**The result and the question**

A metal line of length $L$ lies on a conducting liner of the same width. A void that spans the whole metal cross-section leaves the current one path, the liner. Let $\ell$ be the void length, and let

$$r_l=\frac{\rho_l}{A_l},\qquad r_m=\frac{\rho_m}{A_m}$$

be the resistances per length of liner and metal, with resistivity $\rho$ and cross-section $A$. If one end of the void is fixed, the other edge moves at

$$v=\frac{d\ell}{dt}=\frac{dR/dt}{S},\qquad S=r_l-\frac{r_l r_m}{r_l+r_m}=\frac{r_l^2}{r_l+r_m}.$$

The premises are constant temperature, uniform layers of fixed dimensions, a potential that is uniform across each layer, and no interface resistance between metal and liner. Comments that change a premise say so.

The numbers belong to a model of an Al(Cu) line on a TiN underlayer at 225 °C. The liner is 50 nm thick, the metal 100 nm, and both are 1000 nm wide. The resistivities are assumed: 1000 Ω nm for the liner and 50 Ω nm for the metal. They give $r_l$ = 0.0200 Ω/nm, $r_m$ = 5.00 × 10⁻⁴ Ω/nm and $S$ = 0.0195 Ω/nm. A slope reading of 0.0005 Ω/s then means $v$ = 0.0256 nm/s.

**Question.** One condition is changed at a time. What happens to $dR/dt$, in sign and in size? Unless a comment says otherwise, $v$ keeps its value. The answer is given as the factor $F$, the new slope divided by the old one. Whoever keeps the old $S$ after the change reads off the velocity $Fv$ instead of $v$.

---

**Comment on the subtracted term: what does the void replace?**

It replaces metal and liner in parallel, because the liner also conducts beneath intact metal. The intact line has the resistance per length $r_p=r_l r_m/(r_l+r_m)$, so

$$R=r_p(L-\ell)+r_l\,\ell=r_pL+S\,\ell .$$

Differentiation in time at constant $r_l$ and $r_m$ gives the result.

If $r_m$ were subtracted in place of $r_p$, the denominator would be $r_l-r_m$. This is smaller than $S$ by $r_m^2/(r_l+r_m)$, and for $r_l>r_m$ the velocity would come out too high by the factor $1/(1-r_m^2/r_l^2)$. In the model line the excess is 0.063 percent. At $r_l=r_m$ that denominator would vanish, while $S=r_l/2$ stays finite.

**Comment on "velocity": whose is it?**

Let the metal hold $n$ atoms per volume, and let its atoms drift away from the void at speed $v_d$. The edge face then loses $n v_d$ atoms per area and time. An edge that recedes at $v$ releases $n v$. Conservation of atoms gives $v=v_d$, provided that $n$ stays uniform and no atoms arrive at the face across the void.

*Change: the rear edge is no longer fixed, but follows at half the speed of the front edge.*

*Reasoning.* Resistance registers the length of the void, not its position. Metal deposited at the rear cancels part of the growth, so the slope falls.

*Calculation.* Now $d\ell/dt=v_{front}-v_{rear}=v/2$, and $F=1/2$. A void that travels without changing its length gives no slope at all.

**Comment on the two resistances: which one matters more?**

Where the metal is intact, the liner carries the fraction

$$f=\frac{r_m}{r_l+r_m}$$

of the current. In the model line $f$ = 0.0244. The logarithmic derivatives of $S$ are

$$\frac{\partial\ln S}{\partial\ln r_l}=1+f,\qquad \frac{\partial\ln S}{\partial\ln r_m}=-f .$$

A small relative change of the liner therefore acts slightly more than in proportion. The same relative change of the metal acts with the weight $f$ and the opposite sign. The next three changes follow from this.

**Comment on liner thickness**

*Change: the liner is 25 nm thick instead of 50 nm, at the same resistivity.*

*Reasoning.* The bridge under the void has twice the resistance per length. The intact line also becomes more resistive, but by less than a factor of two, since the metal is unchanged. The difference $S=r_l-r_p$ must therefore more than double.

*Calculation.* With $r_l\to2r_l$,

$$F=\frac{4(r_l+r_m)}{2r_l+r_m}=\frac{4}{2-f}.$$

The value is 2.025. The part above 2 comes from the current that the liner already carried beneath intact metal.

**Comment on metal thickness**

*Change: the metal is 50 nm thick instead of 100 nm, at the same resistivity and the same $v$.*

*Reasoning.* The void now replaces a poorer conductor, while the bridge stays as it was. Each nanometre of void adds less resistance, and the slope falls.

*Calculation.* With $r_m\to2r_m$,

$$F=\frac{r_l+r_m}{r_l+2r_m}=\frac{1}{1+f}.$$

The value is 0.9762. Half the metal volume is removed per time, yet the slope changes by 2.4 percent. The slope measures edge displacement, not removed volume.

**Comment on line width**

*Change: metal and liner are both twice as wide.*

*Reasoning.* Both layers conduct twice as well, so the current divides between them as before. Every resistance is halved, and so is the slope.

*Calculation.* Both $r_l$ and $r_m$ are halved. $S$ is homogeneous of degree one in them, so $F=1/2$. The two logarithmic derivatives confirm this, for their sum is $(1+f)-f=1$.

**Comment on "spans": what does a leftover film do?**

*Change: a metal film 5 nm thick remains on the liner along the whole void.* The film is taken to have the resistivity of the metal, and $v$ is now the speed of the edge of the full-thickness metal.

*Reasoning.* The film is a second bridge beside the liner, so the slope falls. The film need not be thick to matter. It has to be compared with the conductance of the liner, not with that of the full metal.

*Calculation.* Let $s$ be the film thickness divided by the metal thickness. The resistance per length along the void becomes

$$r_v=\left(\frac1{r_l}+\frac{s}{r_m}\right)^{-1}.$$

The new slope per velocity is

$$r_v-r_p=r_vr_p\left(\frac1{r_p}-\frac1{r_v}\right)=r_vr_p\,\frac{1-s}{r_m}.$$

Since $S=r_lr_p/r_m$, division gives

$$F=(1-s)\frac{r_v}{r_l}=\frac{1-s}{1+s\,r_l/r_m}.$$

Here $s$ = 0.050 and $r_l/r_m$ = 40, so $F$ = 0.317. A reader who assumes a complete void would report this fraction of the true velocity. The large ratio $r_l/r_m$ turns a thin residue into a large error.

The film thickness is varied in the plot, while the liner stays 50 nm thick, the full metal 100 nm, and the resistivities keep their values of 1000 Ω nm and 50 Ω nm. The factor $F$ drops steeply over the first few nanometres, although the removed fraction $1-s$ of the metal thickness remains close to one there.

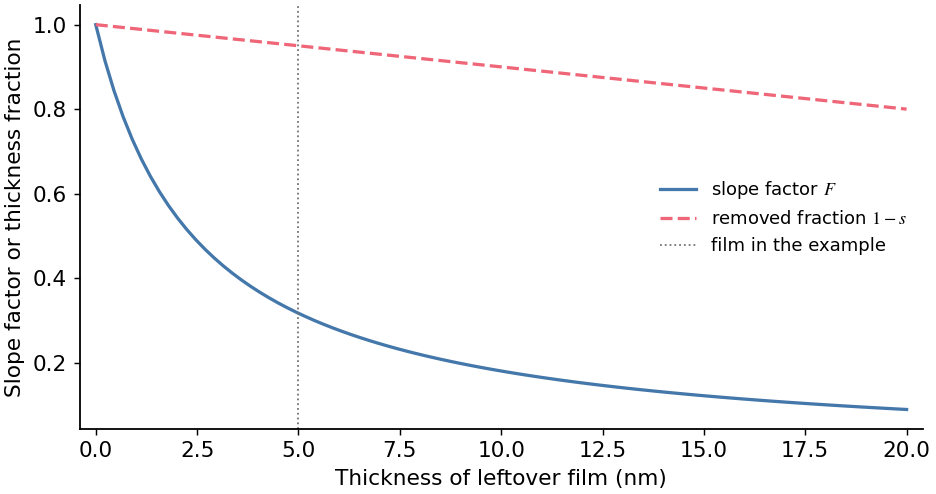

**Comment on the void edge: does the current need room to spread?**

*Change: the interface has a specific resistance $\rho_c$, which is then made four times larger.* The starting value is assumed to be 1 × 10⁻⁸ Ω cm².

*Reasoning.* Current leaves the liner over some distance beyond the edge. This adds resistance. When the edge moves, however, the whole spreading region moves with it unchanged. The resistance is shifted upward, and its slope stays the same.

*Calculation.* Let $x$ be the distance from the edge into the metal, $i$ the total current, $i_m$ and $i_l=i-i_m$ the currents in the layers, $u_m$ and $u_l$ their potentials, and $w$ the width. Then

$$\frac{du_m}{dx}=-r_mi_m,\quad \frac{du_l}{dx}=-r_li_l,\quad \frac{di_m}{dx}=-\frac{w}{\rho_c}(u_m-u_l).$$

Differentiating the last equation and inserting the first two gives

$$\frac{d^2i_m}{dx^2}=\frac{w}{\rho_c}\big[(r_l+r_m)i_m-r_l i\big].$$

Let the metal extend without limit in $x$. The bounded solution with $i_m(0)=0$ is

$$i_m=\frac{r_l\,i}{r_l+r_m}\left(1-e^{-x/\lambda}\right),\qquad \lambda=\sqrt{\frac{\rho_c}{w(r_l+r_m)}} .$$

Near the edge the liner carries the excess current $i\,r_l e^{-x/\lambda}/(r_l+r_m)$. Its voltage drop, integrated over $x$ and divided by $i$, is the extra resistance

$$\frac{r_l^2}{r_l+r_m}\int_0^\infty e^{-x/\lambda}dx=S\lambda .$$

With the current fed directly into the liner at the fixed end of the void, the total is $R=r_pL+S(\ell+\lambda)$. The void appears longer by $\lambda$, and its growth rate is unaffected.

At the starting value $\lambda$ = 221 nm and the offset is 4.31 Ω. Four times $\rho_c$ doubles both, to 442 nm and 8.62 Ω, while $F=1$. A velocity computed from the total resistance step divided by time would include this offset. The slope does not.

**Comment on the test temperature**

*Change: the test runs at a constant 250 °C instead of 225 °C, with the same total current.* Here $v$ is free to change. The drift obeys the Nernst–Einstein relation without a stress gradient,

$$v=\frac{D\,|Z^*|e\,E}{k_BT},\qquad D=D_0e^{-E_a/k_BT},\qquad E=r_p i ,$$

where $Z^*$ is the effective charge number and $E$ the field in the metal, with $Z^*$ and $D_0$ constant. The activation energy is assumed to be 0.8 eV. The metal resistivity is assumed to rise linearly by the fraction 0.003 per kelvin of its value at 225 °C, and the liner resistivity is assumed constant.

*Reasoning.* For $E_a>k_BT$ the growth of $D$ outweighs the factor $1/T$. A more resistive metal also raises the field at fixed current. Both make the edge faster. Against this, $S$ falls slightly as $r_m$ rises. Since $r_p$ varies with the logarithmic exponent $1-f$ in $r_m$, and $S$ with $-f$, their product has the exponent $1-2f$. This is positive for $f<1/2$, which the model line satisfies at both temperatures. The slope rises.

*Calculation.* With primes for the higher temperature,

$$F=\frac{T}{T'}\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T'}\right)\right]\frac{r_p'}{r_p}\,\frac{S'}{S}.$$

The velocity grows by the factor 2.490 and the slope by $F$ = 2.485. The ratio of the two is $S'/S$. If the old $S$ is kept, the new velocity is underestimated by 0.18 percent.

**Comment on "constant temperature": what does a slow ramp do?**

*Change: the temperature rises at 0.001 K/s while it passes 225 °C.* The line is 0.1 mm long, the void 2000 nm, and the resistivities vary as in the preceding comment.

*Reasoning.* Warming makes the intact metal more resistive. This adds a positive slope even if the edge stands still, so the void seems to grow too fast. The error grows with the length of intact metal.

*Calculation.* Let $\alpha$ be the assumed relative rise of $\rho_m$ per kelvin. Then

$$\frac{dR}{dt}=S\,v+(L-\ell)\frac{dr_p}{dT}\frac{dT}{dt},\qquad \frac{dr_p}{dT}=(1-f)^2\alpha r_m .$$

Since $S=(1-f)r_l$ and $r_m/r_l=f/(1-f)$, division of the second term by $S$ leaves the false velocity

$$v_{false}=f\,\alpha\,(L-\ell)\,\frac{dT}{dt}.$$

It amounts to 0.00717 nm/s beside a true 0.0256 nm/s, so $F=1+v_{false}/v$ = 1.28. Cooling at the same rate reverses the sign of the error. To keep its magnitude below one percent of $v$, the ramp must stay below 3.6 × 10⁻⁵ K/s in either direction.